# Velocity overshoot as force balance at unfinished heating

### Same end velocity, different peaks

We integrated coupled momentum and energy balance equations for electrons that start with no drift velocity and no excess energy when a field of 40 kV/cm is switched on. Three energy relaxation times $\tau_E$ were compared. In Fig. 1a the runs leave the origin almost together, then separate into peaks of different height, and finish at squares of equal height. That equal height is built in: for each $\tau_E$, the rise of scattering with energy was set to give the same steady velocity. The runs therefore differ only in how they get there.

From the solid to the dash-dotted run, the steady energy grows about 5.3-fold (0.14 to 0.74 eV), but the energy at the peak only about 2.5-fold (0.08 to 0.20 eV). With slower energy relaxation, the velocity thus peaks at a smaller fraction of the final heating.

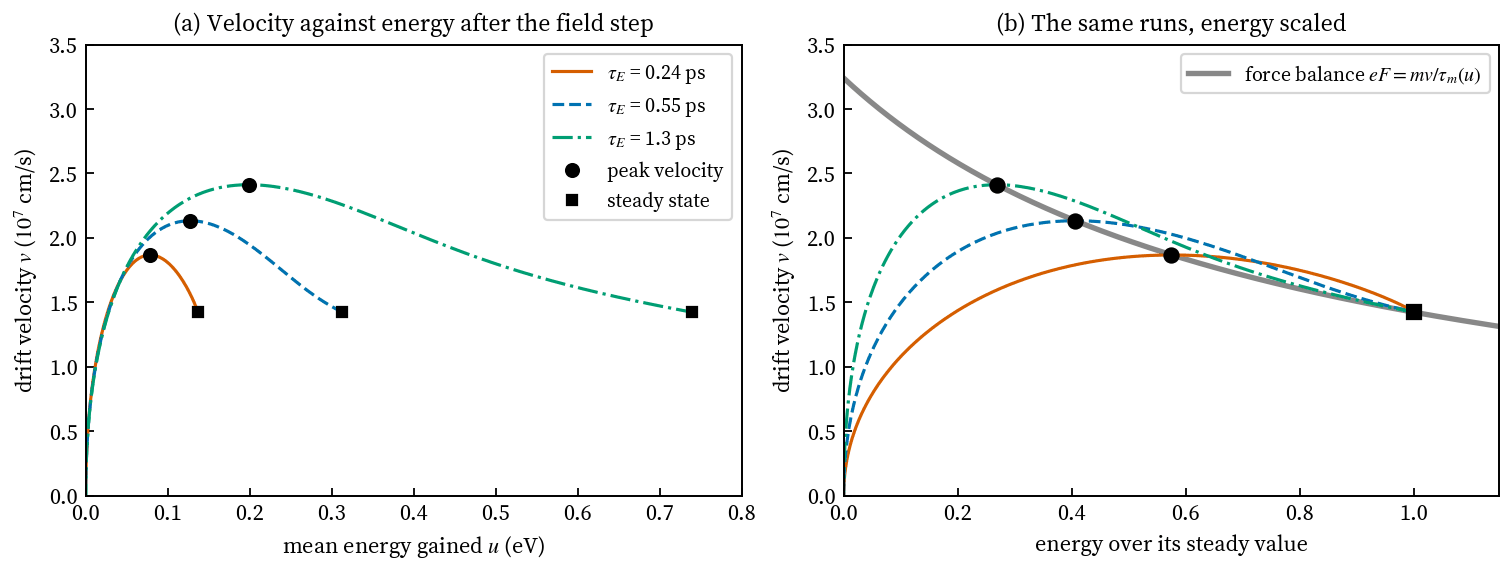

**Figure 1.** Drift velocity $v$ after a field step, for three energy relaxation times $\tau_E$. **(a)** Velocity against mean energy gained, $u$; time runs along each curve from the origin to the square. **(b)** The same runs, with $u$ divided by its steady value. On the grey curve the field force $eF$ equals the friction $mv/\tau_m(u)$, where $e$ is the elementary charge, $F$ the field, $m$ the effective mass and $\tau_m$ the momentum relaxation time. Model parameters other than $\tau_E$ are close to those of electrons in 4H-SiC.

### One curve holds every peak

Scaling the energy (Fig. 1b) brings the three squares together and gives all runs a common force-balance curve. Below this curve the field force wins and $v$ rises; above it friction wins and $v$ falls. Each run must therefore be level where it crosses, and the circles mark these crossings. At a peak the forces already balance, but the energy is still rising. At the square, both are steady.

A peak height is therefore also a measure of scattering. Under force balance at fixed field, $v$ is proportional to $\tau_m$. The dash-dotted peak, at 2.4 against a steady 1.4 (in $10^7$ cm/s), means that $\tau_m$ is then about 1.7 times its steady value: the electrons are still cool enough to scatter less often.

The grey curve also sets a limit. As $\tau_E$ grows, the circles climb it to the left, towards the velocity that unheated electrons would reach. Dividing the curve's height at zero energy by the height of the square gives a largest possible overshoot ratio of about 2.3 in this model, however slowly the energy relaxes.

Time and hardware: the calculation behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
